# Poisson kernel for a cavity behind barriers

A phase-coherent chaotic cavity of non-interacting electrons has $N$ scattering channels in total. With ideal leads its scattering matrix $S_c$ is drawn from the circular ensemble of index $\beta$: symmetric unitary matrices for $\beta=1$, all unitary matrices for $\beta=2$, self-dual unitary quaternion matrices for $\beta=4$. The uniform measure $d\mu$ of the ensemble is normalised to one. For $\beta=4$, $N$ counts Kramers pairs, and $|\det|$ means the square root of the modulus of the $2N\times2N$ complex determinant.

A barrier with transmission eigenvalues $0<\Gamma_n\le1$ now separates leads and cavity. What is the distribution $P(S)$, relative to $d\mu(S)$, of the total matrix $S$? At each "Predict", cover the solution and commit to an answer.

## Problem 1. What does the barrier do to the average?

In suitable channel bases the barrier reflects with $\rho=\mathrm{diag}\sqrt{1-\Gamma_n}$ on the lead side and $-\rho$ on the cavity side, and transmits with $\tau=\mathrm{diag}\sqrt{\Gamma_n}$. Find $S$ and $\langle S\rangle$.

**Predict:** which of the multiple-reflection terms survive the average?

**Solution.** Summing the paths with $1,2,\dots$ visits to the cavity gives

$$S=\rho+\tau X\tau,\qquad X=S_c(1+\rho S_c)^{-1}=(1+S_c\rho)^{-1}S_c .$$

Since $\rho<1$, this is a convergent power series in the elements of $S_c$, without complex conjugates. The ensemble is invariant under $S_c\to e^{i\alpha}S_c$, so every monomial of positive degree averages to zero. What survives is the direct reflection: $\langle S\rangle=\rho$. The same argument holds for any polynomial $f$ in the elements of $S$:

$$\langle f(S)\rangle=f(\langle S\rangle).$$

Returning to arbitrary channel bases replaces $\rho$ by $S_0=U\rho V$ with unitary $U,V$ (for $\beta=1$, $V=U^T$; for $\beta=4$, $V$ is the dual of $U$). Hence $\langle S\rangle=S_0$ has singular values $\sqrt{1-\Gamma_n}$.

## Problem 2. One channel

For $N=1$ write $S_c=e^{i\phi}$, with $\phi$ uniform, and $S=e^{i\theta}$. Find the density of $\theta$ relative to the uniform one.

**Predict:** near which $\theta$ does the density pile up?

**Solution.** Problem 1 reduces to $S=(S_c+\rho)/(1+\rho S_c)$, with inverse $S_c=(S-\rho)/(1-\rho S)$. Differentiating $\ln S_c$ gives

$$P(\theta)=\frac{d\phi}{d\theta}=\frac{(1-\rho^2)\,S}{(S-\rho)(1-\rho S)}=\frac{1-\rho^2}{|1-\rho e^{i\theta}|^2}.$$

For $\rho>0$ the denominator is smallest at $\theta=0$, where $S$ has the phase of the direct reflection.

The peak at $\theta=0$ grows taller and narrower as the barrier transmission $\Gamma=1-\rho^2$ falls, while the density near $\theta=\pm\pi$ drops below the uniform value. The curves show $P(\theta)$ for one channel at three fixed values of $\Gamma$; for $\Gamma=1$ the density is flat.

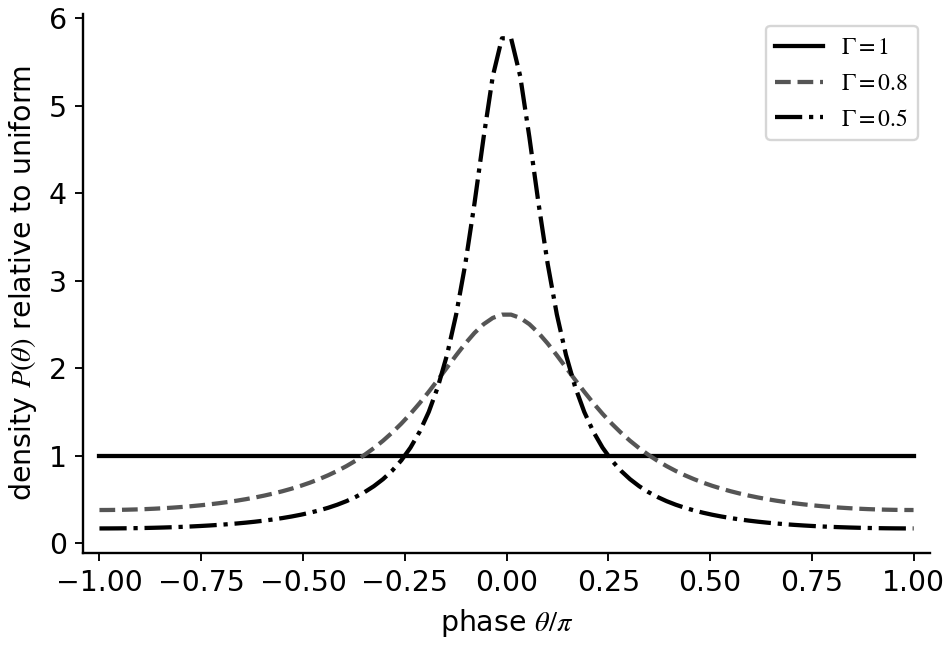

## Problem 3. Many channels

Find the Jacobian between $d\mu(S_c)$ and $d\mu(S)$, and from it $P(S)$.

**Predict:** the one-channel denominator has power 2. What power of a determinant replaces it?

**Solution.** Set $B=(1+\rho S_c)^{-1}\tau$. Differentiating $S$ gives

$$dS=\tau(1+S_c\rho)^{-1}\,dS_c\,B .$$

*Case $\beta=2$.* Write $dS_c=iS_c\,dh$ with $dh$ Hermitian, so that $dS=i\tau X\,dh\,B$. From $XS_c^\dagger=(1+S_c\rho)^{-1}=1-X\rho$ it follows that

$$\tau X(1+S_c^\dagger\rho)=\tau(X+\rho-X\rho^2)=S\tau ,$$

that is, $\tau X=SB^\dagger$. Therefore $dS=iS\,dH$ with $dH=B^\dagger dh\,B$.

*Case $\beta=1$.* Write $S_c=Y^TY$ and $S=W^TW$ with unitary $Y,W$, and $dS_c=iY^Tdh\,Y$, $dS=iW^TdH\,W$ with $dh,dH$ real symmetric. Symmetry of $S_c$ gives $\tau(1+S_c\rho)^{-1}=B^T$, so $dH=C^Tdh\,C$ with $C=YBW^{-1}$. Since $dH$ is real for every real $dh$, $C$ is real up to an overall factor $i$. Also $|\det C|=|\det B|$. For $\beta=4$ the dual replaces the transpose.

*The power.* The Jacobian of such a congruence is multiplicative in its matrix, so it is a power of $|\det B|$. A multiple $c$ of the unit matrix fixes the power: $dh$ has $N+\beta N(N-1)/2$ real parameters, each scaled by $c^2$, while the determinant is $c^N$. Hence

$$d\mu(S)=|\det B|^{\nu}d\mu(S_c),\qquad \nu=\beta N+2-\beta .$$

*Back to $S$.* Since $1-\rho X=(1+\rho S_c)^{-1}$, we have $1-\rho S=\tau(1-\rho X)\tau=\tau B$. So $|\det B|=|\det(1-\rho S)|/\det\tau$. Restoring arbitrary bases turns $\rho$ into $S_0^\dagger$ inside the determinant:

$$\boxed{P(S)=\frac{[\det(1-S_0^\dagger S_0)]^{\nu/2}}{|\det(1-S_0^\dagger S)|^{\nu}},\qquad \nu=\beta N+2-\beta}$$

This is the Poisson kernel. For $N=1$ the power is 2 for each $\beta$, as in Problem 2.

## Problem 4. The same kernel from maximum entropy

Consider all distributions $Q$ that obey $\langle f(S)\rangle=f(S_0)$ for every polynomial $f$ in the elements of $S$. Which one maximises the entropy $-\int Q\ln Q\,d\mu$?

**Predict:** what is special about $\ln P$ under this constraint?

**Solution.** Up to a constant, $\ln P=-\nu\,\mathrm{Re}\ln\det(1-S_0^\dagger S)$. This is the real part of a convergent power series in the elements of $S$, so every allowed $Q$ gives it the same average, its value at $S=S_0$. Gibbs' inequality then yields

$$-\int Q\ln Q\,d\mu\;\le\;-\int Q\ln P\,d\mu=\frac{\nu}{2}\ln\det(1-S_0^\dagger S_0),$$

with equality for $Q=P$. Problem 1 showed that $P$ obeys the constraint, so the Poisson kernel is the maximum. The argument used the constraint on all polynomials, of which the fixed average $\langle S\rangle=S_0$ is the linear part.

## Problem 5. Mean transmission through a dot

A model semiconductor quantum dot has two contacts with one channel each, both of transparency $\Gamma$. The electrons are spin-polarised and a magnetic field puts the dot in the class $\beta=2$. There is no direct path between the contacts, and the reflection phases are absorbed in the channel bases, so $S_0=\rho\,\mathbb 1$ with $\rho=\sqrt{1-\Gamma}$. Find $\langle T\rangle=\langle|S_{12}|^2\rangle$.

**Predict:** two classical conductors $\Gamma e^2/h$ in series correspond to $T=\Gamma/2$. Is the mean larger or smaller?

**Solution.** $S$ is a function of $S_c$ alone, so the two share their eigenvectors, the columns of a uniformly distributed unitary $V$ independent of the eigenvalues. Let $s_k$ and $z_k$ be the eigenvalues of $S$ and $S_c$. Orthogonality of the rows of $V$ gives $S_{12}=V_{11}V_{21}^*(s_1-s_2)$. With $x=|V_{11}|^2$ uniform on $[0,1]$ and $|V_{21}|^2=1-x$,

$$\langle T\rangle=\langle x(1-x)\rangle\langle|s_1-s_2|^2\rangle=\tfrac16\langle|s_1-s_2|^2\rangle .$$

The one-channel map of Problem 2 applies to each eigenvalue:

$$s_1-s_2=\frac{\Gamma(z_1-z_2)}{(1+\rho z_1)(1+\rho z_2)} .$$

The phases of $z_1,z_2$ have density $\tfrac12|z_1-z_2|^2$ relative to independent uniform phases. Thus

$$\langle T\rangle=\frac1{12}\left\langle|z_1-z_2|^4\right\rangle_{\!w},\qquad w(z)=\frac{\Gamma}{|1+\rho z|^2},$$

where the bracket treats $z_1$ and $z_2$ as independent, each with the normalised weight $w$. This weight is a one-channel Poisson kernel with mean $-\rho$, so $\langle z^k\rangle_w=(-\rho)^k$. Expanding $|z_1-z_2|^4=6-8\,\mathrm{Re}(z_1z_2^*)+2\,\mathrm{Re}(z_1z_2^*)^2$ gives

$$\langle T\rangle=\frac{6-8\rho^2+2\rho^4}{12}=\frac{(1-\rho^2)(3-\rho^2)}{6}=\frac{\Gamma(2+\Gamma)}{6}.$$

The ratio to the series value $\Gamma/2$ is $(2+\Gamma)/3$, which is below one for $\Gamma<1$: the mean is smaller.

## Problem 6. Two tunnel contacts

Set $\Gamma=$ 0.1 in the dot of Problem 5. Find the kernel, its peak, its entropy and the mean linear-response conductance at zero temperature.

**Predict:** which matrix $S$ is the most probable one?

**Solution.** With $N=2$ and $\beta=2$ the power is $\nu=4$, and $\det(1-S_0^\dagger S_0)=\Gamma^2$:

$$P(S)=\frac{\Gamma^4}{|\det(1-\rho S)|^4},$$

with $\rho=$ 0.9487. Each eigenvalue obeys $|1-\rho s_k|\ge1-\rho$, so the peak lies at $S=\mathbb 1$, total reflection at both contacts. Its height relative to the uniform density is

$$P(\mathbb 1)=\left(\frac{1+\rho}{1-\rho}\right)^4,$$

which equals 2.08 × 10⁶. The entropy is $4\ln\Gamma=$ −9.21, against zero for ideal contacts.

The mean transmission is 0.0350, while classical series addition would give 0.0500. The Landauer formula $G=(e^2/h)T$ then yields

$$\langle G\rangle=\frac{e^2}{h}\,\frac{\Gamma(2+\Gamma)}{6},$$

or 1.36 × 10⁻⁶ S. The mean conductance of this model dot is 0.700 times the classical series value.